ARC ENERGY AFTER SUPPLY SHUTDOWN WITH REVERSE-VOLTAGE COMMUTATION

QUESTION

An indium tin oxide target is the cathode of a direct-current magnetron discharge. An arc has formed on the target and carries the whole supply current I₀. At time t = 0 the forward source of the supply is taken out of the circuit, and a constant voltage that opposes the current is put in its place. The series inductance keeps the current flowing until its stored energy has been spent.

The following premises hold.

P1. The inductance L, the arc and the opposing source form one series loop with a single current I(t). L is constant, and I(0) = I₀ > 0.

P2. While I > 0, the arc has the constant voltage V_a > 0.

P3. While I > 0, the opposing source has the constant voltage V_r ≥ 0.

P4. The loop has no capacitance. Its resistance is zero in parts (a) to (g) and has the constant value R > 0 in part (h).

P5. A blocking element in the loop prevents I < 0. The arc goes out when I reaches zero and does not reignite.

Sign convention: I is positive in the direction of the conventional current through the arc before shutdown, from the anode to the target. V_a and V_r are both voltage drops in that direction, so both elements absorb power when I > 0.

The arc energy E_a is the electrical energy delivered to the arc terminals from t = 0 onwards:

    E_a = ∫ V_a I dt, taken from t = 0 to the end of the current.

Tasks:
(a) Find I(t).
(b) Find the time t_f at which the current ends.
(c) Find E_a.
(d) Account for the rest of the stored energy.
(e) State by what fraction the reverse voltage reduces the arc energy, and find the V_r needed for a prescribed remaining fraction.
(f) Find how E_a changes with V_r and with V_a.
(g) Find the arc energy when the reverse voltage is applied after a delay t_d.
(h) Find the arc energy when the loop has a resistance R.
(i) Evaluate the results for a stated current and inductance.

SOLUTION

(a) Current after shutdown [4 marks]

By Faraday's law, the voltage drop across a constant inductance in the direction of I is L dI/dt. Kirchhoff's voltage law sets the sum of the drops around the loop to zero. The forward source has been removed, so three terms remain:

    L dI/dt + V_a + V_r = 0.                                  (1)

Define the total opposing voltage

    U = V_a + V_r.                                            (2)

U is positive because V_a > 0 and V_r ≥ 0. Equation (1) then gives

    dI/dt = −U/L.                                             (3)

The right-hand side is constant by P1, P2 and P3. Integration from 0 to t with I(0) = I₀ gives

    I(t) = I₀ − U t/L.                                        (4)

The current falls along a straight line. Equation (4) holds as long as it gives I > 0, since P2 and P3 specify the voltages under that condition.

(b) Duration of the current [2 marks]

Setting I(t_f) = 0 in equation (4) gives

    t_f = L I₀/U = L I₀/(V_a + V_r).                          (5)

By P5 the current stays at zero for t > t_f. The integral for the arc energy therefore ends at t_f.

(c) Energy delivered to the arc [5 marks]

Since V_a is constant, it can be taken out of the integral:

    E_a = V_a q,   q = ∫ I dt from 0 to t_f.                  (6)

Here q is the charge that passes through the arc after shutdown. Inserting equation (4) gives

    q = I₀ t_f − U t_f²/(2L).                                 (7)

From equation (5), U t_f/L = I₀. The second term of equation (7) is therefore I₀ t_f/2, and

    q = I₀ t_f/2 = L I₀²/(2U).                                (8)

This is the area of a triangle of height I₀ and base t_f. Equations (6) and (8) together give the arc energy:

    E_a = (1/2) L I₀² · V_a/(V_a + V_r).                      (9)

The same result follows without the time dependence. Equation (3) gives dt = −(L/U) dI, so the energy received by the arc during dt is

    dE_a = V_a I dt = −(V_a/U) L I dI.                        (10)

Integration over the current from I₀ to 0 gives (V_a/U) · L I₀²/2, in agreement with equation (9). The factor −L I dI is the decrease of the magnetic energy L I²/2 during dt. The arc thus receives the fraction V_a/U of the released energy at every instant, and hence also of the total.

(d) Energy balance [3 marks]

The energy stored in the inductance at t = 0 is

    W₀ = L I₀²/2.                                             (11)

The opposing source absorbs the power V_r I. With the charge from equation (8), its total absorbed energy is

    E_r = V_r q = (1/2) L I₀² · V_r/(V_a + V_r).              (12)

Adding equations (9) and (12) gives

    E_a + E_r = (1/2) L I₀² · (V_a + V_r)/(V_a + V_r) = W₀.   (13)

The stored energy is divided between the arc and the opposing source in the ratio V_a : V_r. This follows from the series connection: the same charge q passes through both elements, and each absorbs q times its own voltage.

(e) Effect of the reverse voltage [4 marks]

For V_r = 0, equation (9) gives E_a = W₀. The arc then receives the whole stored energy, whatever the value of V_a. The arc voltage in that case sets the duration, L I₀/V_a, and leaves the energy unchanged.

For V_r > 0, the remaining fraction is

    f = E_a/W₀ = V_a/(V_a + V_r).                             (14)

The reverse voltage reduces the arc energy to the fraction f. The reduction itself, as a fraction of W₀, is

    1 − f = V_r/(V_a + V_r).                                  (15)

The duration is shortened by the same factor f, because

    t_f/(L I₀/V_a) = V_a/(V_a + V_r) = f.                     (16)

Suppose that a fixed fraction η of the arc energy is deposited in the target. The deposit is η W₀ without reverse voltage and η f W₀ with it. The factor η cancels in the ratio, so the energy reaching the target is also reduced to the fraction f.

To find the reverse voltage for a prescribed f between 0 and 1, multiply equation (14) by V_a + V_r and solve for V_r:

    V_r = V_a (1 − f)/f.                                      (17)

For f = 1/2 this gives V_r = V_a, and for f = 1/10 it gives V_r = 9 V_a.

(f) Dependence on the two voltages [3 marks]

Differentiating equation (9) with respect to V_r at constant V_a gives

    ∂E_a/∂V_r = −(1/2) L I₀² · V_a/(V_a + V_r)².              (18)

The derivative is negative, so a larger reverse voltage lowers the arc energy. Its magnitude falls as V_r rises, so equal further steps in V_r save progressively less energy.

Differentiating with respect to V_a at constant V_r, with the quotient rule, gives

    ∂E_a/∂V_a = (1/2) L I₀² · [(V_a + V_r) − V_a]/(V_a + V_r)²
              = (1/2) L I₀² · V_r/(V_a + V_r)².               (19)

For V_r > 0 this derivative is positive. By equation (5), a higher arc voltage also shortens the current. Of two arcs with the same I₀, L and V_r, the one with the higher voltage therefore ends sooner and yet receives more energy. The charge q falls as 1/(V_a + V_r), but the energy per unit charge rises as V_a, and the product V_a/(V_a + V_r) increases.

(g) Delayed reverse voltage [5 marks]

Let the forward source be removed at t = 0 as before, with the loop closed through a path of zero voltage until t = t_d. The opposing source is inserted at t_d. The delay is taken to be shorter than the time in which the arc alone would end the current:

    t_d < L I₀/V_a.                                           (20)

During the delay, equation (4) applies with U replaced by V_a. The current at the end of the delay is

    I₁ = I₀ − V_a t_d/L,                                      (21)

which is positive by condition (20). The current falls linearly during the delay, so its mean value is (I₀ + I₁)/2. The arc energy of this first interval is

    E₁ = V_a t_d (I₀ + I₁)/2.                                 (22)

Equation (21) gives V_a t_d = L (I₀ − I₁), and hence

    E₁ = L (I₀ − I₁)(I₀ + I₁)/2 = L (I₀² − I₁²)/2.            (23)

This is the whole decrease of the magnetic energy, because the arc is the only absorbing element in the loop during the delay.

The current through an inductance is continuous when the voltages are finite. The second interval therefore starts with the current I₁, and equation (9) applies to it with I₀ replaced by I₁:

    E₂ = (1/2) L I₁² · V_a/(V_a + V_r).                       (24)

The sum of the two intervals is

    E_d = L I₀²/2 − (L I₁²/2) · [1 − V_a/(V_a + V_r)]
        = L I₀²/2 − (L I₁²/2) · V_r/(V_a + V_r).              (25)

For t_d = 0, I₁ = I₀ and equation (25) reduces to equation (9). Subtracting equation (9) from equation (25) gives the cost of the delay:

    E_d − E_a = (L/2)(I₀² − I₁²) · V_r/(V_a + V_r).           (26)

This is positive for t_d > 0 and V_r > 0. The opposing source can absorb its share of the energy still stored at t_d, and the energy released earlier has gone to the arc.

(h) Loop with resistance [6 marks]

The reverse voltage is again applied at t = 0, and the loop now contains a resistance R > 0. By Ohm's law its voltage drop is R I, so equation (1) becomes

    L dI/dt + R I + U = 0.                                    (27)

The quantity I + U/R has the same time derivative as I. Equation (27) can therefore be written as

    d(I + U/R)/dt = −(R/L)(I + U/R),                          (28)

whose solution with I(0) = I₀ is

    I(t) = (I₀ + U/R) exp(−R t/L) − U/R.                      (29)

Define the dimensionless ratio x = R I₀/U. Setting I = 0 in equation (29) gives exp(R t/L) = 1 + x, so the current ends at

    t_R = (L/R) ln(1 + x).                                    (30)

The charge follows from integrating equation (27) from 0 to t_R. The current changes from I₀ to 0, so

    −L I₀ + R q_R + U t_R = 0,                                (31)

    q_R = (L I₀ − U t_R)/R = (L I₀/R) [1 − ln(1 + x)/x].      (32)

The last step uses U/(R I₀) = 1/x. The arc energy is E_R = V_a q_R. From equation (9) and the definition of x,

    V_a L I₀/R = V_a L I₀²/(U x) = 2 E_a/x.                   (33)

Inserting this result gives

    E_R = E_a g(x),   g(x) = 2 [x − ln(1 + x)]/x².            (34)

To compare E_R with E_a, consider h(x) = ln(1 + x) − x + x²/2. It satisfies h(0) = 0, and its derivative is

    h′(x) = 1/(1 + x) − 1 + x = x²/(1 + x),                   (35)

which is positive for x > 0. Hence h(x) > 0, so x − ln(1 + x) < x²/2 and g(x) < 1. Under the stated premises, resistance lowers the arc energy below the value of equation (9).

For 0 < x < 1, the series ln(1 + x) = x − x²/2 + x³/3 − … gives

    g(x) = 1 − 2x/3 + …                                       (36)

As R tends to zero, x tends to zero and g tends to 1, which recovers equation (9).

(i) Numerical illustration [5 marks]

The large indium tin oxide target carries I₀ = 100 A at shutdown, and the series inductance is L = 20 µH. The arc voltage is assumed to be V_a = 50 V, and the reverse voltage is assumed to be V_r = 100 V. The results below are those of the model with these assumed voltages.

Stored energy, equation (11):

    W₀ = L I₀²/2 = 100 mJ.

Duration of the current, equation (5):

    t_f = L I₀/(V_a + V_r) = 13.3 µs.

Without reverse voltage the duration would be L I₀/V_a = 40 µs.

Remaining fraction, equation (14):

    f = V_a/(V_a + V_r) = 0.333.

Arc energy, equation (9):

    E_a = f W₀ = 33.3 mJ.

Energy absorbed by the opposing source, equation (12):

    E_r = W₀ − E_a = 66.7 mJ.

Next, let the reverse voltage be applied after an assumed delay t_d = 2.0 µs, with R = 0. This delay satisfies condition (20). Equation (21) gives I₁ = 95 A, and equation (25) gives

    E_d = 39.8 mJ.

The delay thus adds 6.50 mJ to the arc energy.

Finally, let the delay be zero and the loop resistance have the assumed value R = 0.1 Ω. Then x = R I₀/U = 0.0667, and equation (34) gives

    E_R = 31.9 mJ.

For the loop without delay or resistance, the reverse voltage reduces the arc energy from 100 mJ to 33.3 mJ, a reduction of 66.7 %.

The arc energy E_a of equation (9) is plotted against the reverse voltage V_r for three arc voltages V_a, with I₀ = 100 A and L = 20 µH held fixed and without delay or resistance. All three curves start from the full stored energy at V_r = 0 and flatten as V_r rises. At any V_r > 0, the arc with the higher voltage receives more energy.

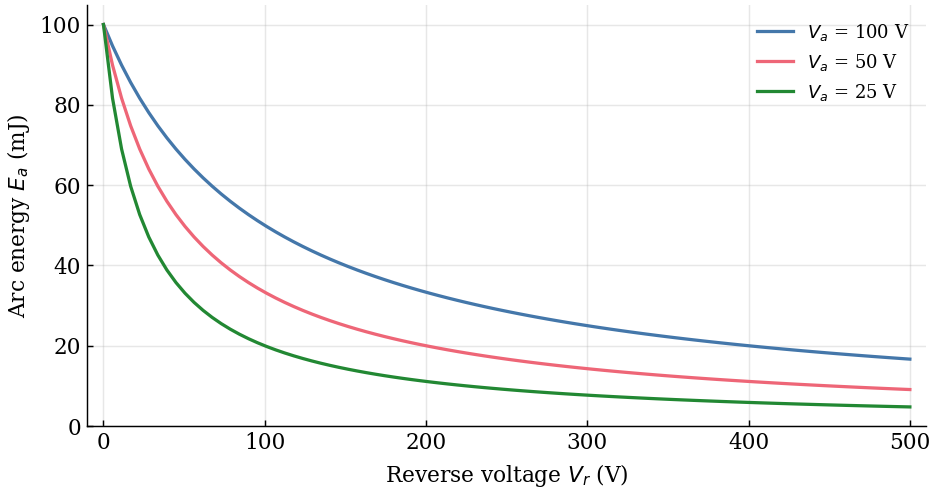

